# Growth of the first oxide layer when bare silicon also oxidises directly

Let $\theta$ be the fraction of first-layer sites on Si(100) that are oxidised. Temperature and oxygen pressure are constant, no oxide is removed, and every bare site sees the same mean coverage $\theta$. If a bare site oxidises with the help of existing oxide alone, at the rate $k\theta$ per bare site, then

$$\frac{d\theta}{dt}=k\,\theta(1-\theta),\qquad \theta_L(t)=\frac{1}{1+r\,e^{-kt}},\qquad r=\frac{1-\theta_0}{\theta_0},$$

where $\theta_0$ is the coverage at $t=0$. For $0<\theta_0<1/2$ the growth rate peaks at $\theta=1/2$, with the value $k/4$, at the time

$$t_L=\frac{\ln r}{k}.$$

## Where the assumption enters

**Predict:** what growth rate does this law give for a surface with no oxide at all?

It gives zero, because the rate per bare site, $k\theta$, has no part that survives at $\theta=0$. This is the assumption to be dropped: that bare silicon does not oxidise without existing oxide.

Let each bare site also oxidise directly, with a constant rate $k_0$. The rate per bare site becomes $k\theta+k_0$, and with $\varepsilon=k_0/k$

$$\frac{d\theta}{dt}=k(\theta+\varepsilon)(1-\theta).$$

**Predict:** by what fraction does the direct path raise the growth rate at $t=0$: by $\varepsilon$, or by more?

The initial rate changes from $k\theta_0(1-\theta_0)$ to $k(\theta_0+\varepsilon)(1-\theta_0)$. The relative increase is $\varepsilon/\theta_0$, which exceeds $\varepsilon$ because $\theta_0<1$.

## The first correction to the coverage

Write $\theta=\theta_L+\varepsilon\theta_1$ and keep terms of first order in $\varepsilon$:

$$\frac{d\theta_1}{dt}=k(1-2\theta_L)\theta_1+k(1-\theta_L),\qquad \theta_1(0)=0.$$

**Predict:** which function solves this equation without its last term?

Differentiating the original law with respect to time shows that $\theta_L(1-\theta_L)$ does. So set $\theta_1=\theta_L(1-\theta_L)\,u$. The terms proportional to $u$ cancel and leave

$$\frac{du}{dt}=\frac{k}{\theta_L}=k\left(1+r\,e^{-kt}\right).$$

Integration from $u(0)=0$ gives

$$\theta_1(t)=\theta_L(1-\theta_L)\left[kt+r\left(1-e^{-kt}\right)\right].$$

Both terms in the bracket are positive for $t>0$, so the direct path puts the coverage ahead of the original curve. At $t=t_L$ we have $\theta_L=1/2$, $kt_L=\ln r$ and $e^{-kt_L}=1/r$. The coverage there is therefore shifted by

$$\varepsilon\theta_1(t_L)=\frac{\varepsilon}{4}\left(\ln r+r-1\right).$$

## The first correction to the peak

**Predict:** does the fastest growth still occur at half coverage?

The product $(\theta+\varepsilon)(1-\theta)$ is a downward parabola in $\theta$ with zeros at $-\varepsilon$ and $1$. Its maximum lies midway between them:

$$\theta_*=\frac{1-\varepsilon}{2},\qquad \left(\frac{d\theta}{dt}\right)_{\max}=\frac{k(1+\varepsilon)^2}{4}.$$

The peak occurs after the start if $\theta_0<(1-\varepsilon)/2$. To first order, the peak rate rises by the fraction $2\varepsilon$.

The time of the peak follows by separating variables:

$$kt_*=\int_{\theta_0}^{\theta_*}\frac{d\theta}{(\theta+\varepsilon)(1-\theta)}
=\frac{1}{1+\varepsilon}\left[\ln\frac{\theta+\varepsilon}{1-\theta}\right]_{\theta_0}^{\theta_*}.$$

At the upper limit, numerator and denominator both equal $(1+\varepsilon)/2$, so the logarithm vanishes. Hence

$$t_*=\frac{1}{k(1+\varepsilon)}\ln\frac{1-\theta_0}{\theta_0+\varepsilon}.$$

**Predict:** which part of this formula contributes more to the shift, the logarithm or the prefactor?

Expand the two parts:

$$\ln\frac{1-\theta_0}{\theta_0+\varepsilon}=\ln r-\frac{\varepsilon}{\theta_0}+\dots,\qquad \frac{1}{1+\varepsilon}=1-\varepsilon+\dots$$

Their product gives the first correction to the peak time:

$$\boxed{\,t_*-t_L\simeq-\frac{\varepsilon}{k}\left(\frac{1}{\theta_0}+\ln\frac{1-\theta_0}{\theta_0}\right)}$$

The term $1/\theta_0$ comes from the logarithm and the term $\ln r$ from the prefactor. Since $\ln r<r<1/\theta_0$, the logarithm contributes more.

## Size on a partly oxidised surface

Take a model Si(100) surface at 600 °C with initial oxide coverage $\theta_0=$ 0.1. The rate constants at this temperature are assumed: $k=$ 0.01 $\mathrm{s^{-1}}$ for oxide-assisted growth and $k_0=$ 2 × 10⁻⁴ $\mathrm{s^{-1}}$ for direct oxidation. Their ratio is $\varepsilon=$ 0.020. The results below belong to this model.

**Predict:** will the peak time change by a smaller or a larger percentage than the peak rate?

| Quantity | Without direct path | With first correction | Full solution |
|---|---:|---:|---:|
| Peak time (s) | 219.7 | 195.3 | 197.5 |
| Coverage at $t_L$ | 1/2 | 0.5510 | 0.5475 |
| Peak rate ($\mathrm{s^{-1}}$) | 0.002500 | 0.002600 | 0.002601 |

The full coverage in the table follows from the same separation of variables, now with the upper limit at time $t$:

$$\frac{\theta+\varepsilon}{1-\theta}=\frac{\theta_0+\varepsilon}{1-\theta_0}\,e^{k(1+\varepsilon)t}.$$

The first correction moves the peak by −24.4 s, which is 11.1 percent of $t_L$ in magnitude. The peak rate rises by 4 percent at the same order. The timing is thus the more sensitive quantity in this model.

The full shift of the peak time is −22.2 s. The first correction overstates its magnitude, because the second-order term in $t_*$,

$$\frac{\varepsilon^2}{k}\left(\frac{1}{2\theta_0^2}+\frac{1}{\theta_0}+\ln r\right),$$

is positive and opposes the first.

## What must be small

**Predict:** is $\varepsilon\ll1$ enough to justify the expansion of the peak time?

The logarithm contains $\ln(1+\varepsilon/\theta_0)$, so the expansion needs $\varepsilon\ll\theta_0$, which is the stricter condition. In the model surface $\varepsilon/\theta_0=$ 0.20.

The limit $\theta_0\to0$ at fixed $\varepsilon$, with $0<\varepsilon<1$, shows what happens when this condition is lost. The original $t_L$ grows without bound, while the full result tends to

$$t_*\to\frac{\ln(1/\varepsilon)}{k(1+\varepsilon)}.$$

Direct oxidation then supplies the first oxide, and the peak arrives after a finite time.

How little initial oxide can there be before the first correction to the peak time fails? The plot shows the peak time against $\theta_0$ without the direct path, with the first correction and in full, at fixed $k=$ 0.01 $\mathrm{s^{-1}}$ and $k_0=$ 2 × 10⁻⁴ $\mathrm{s^{-1}}$. The corrected curve follows the full one closely only for $\theta_0$ well above $\varepsilon$; towards smaller $\theta_0$ it turns over at $\theta_0=\varepsilon$ and falls away, while the full peak time levels off towards its limit of 384 s.

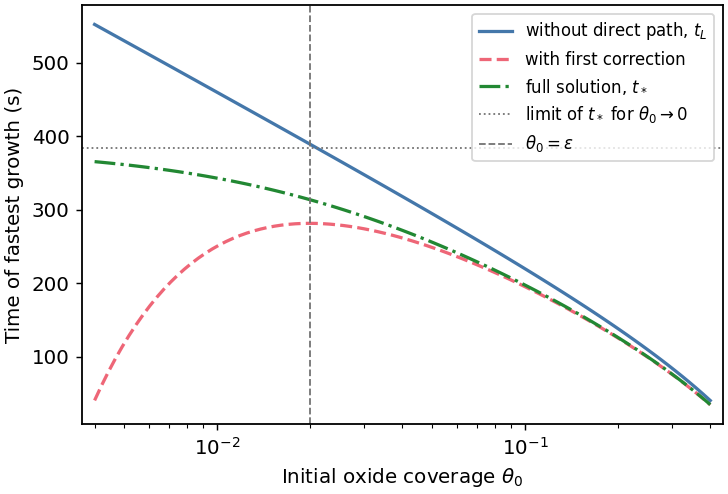

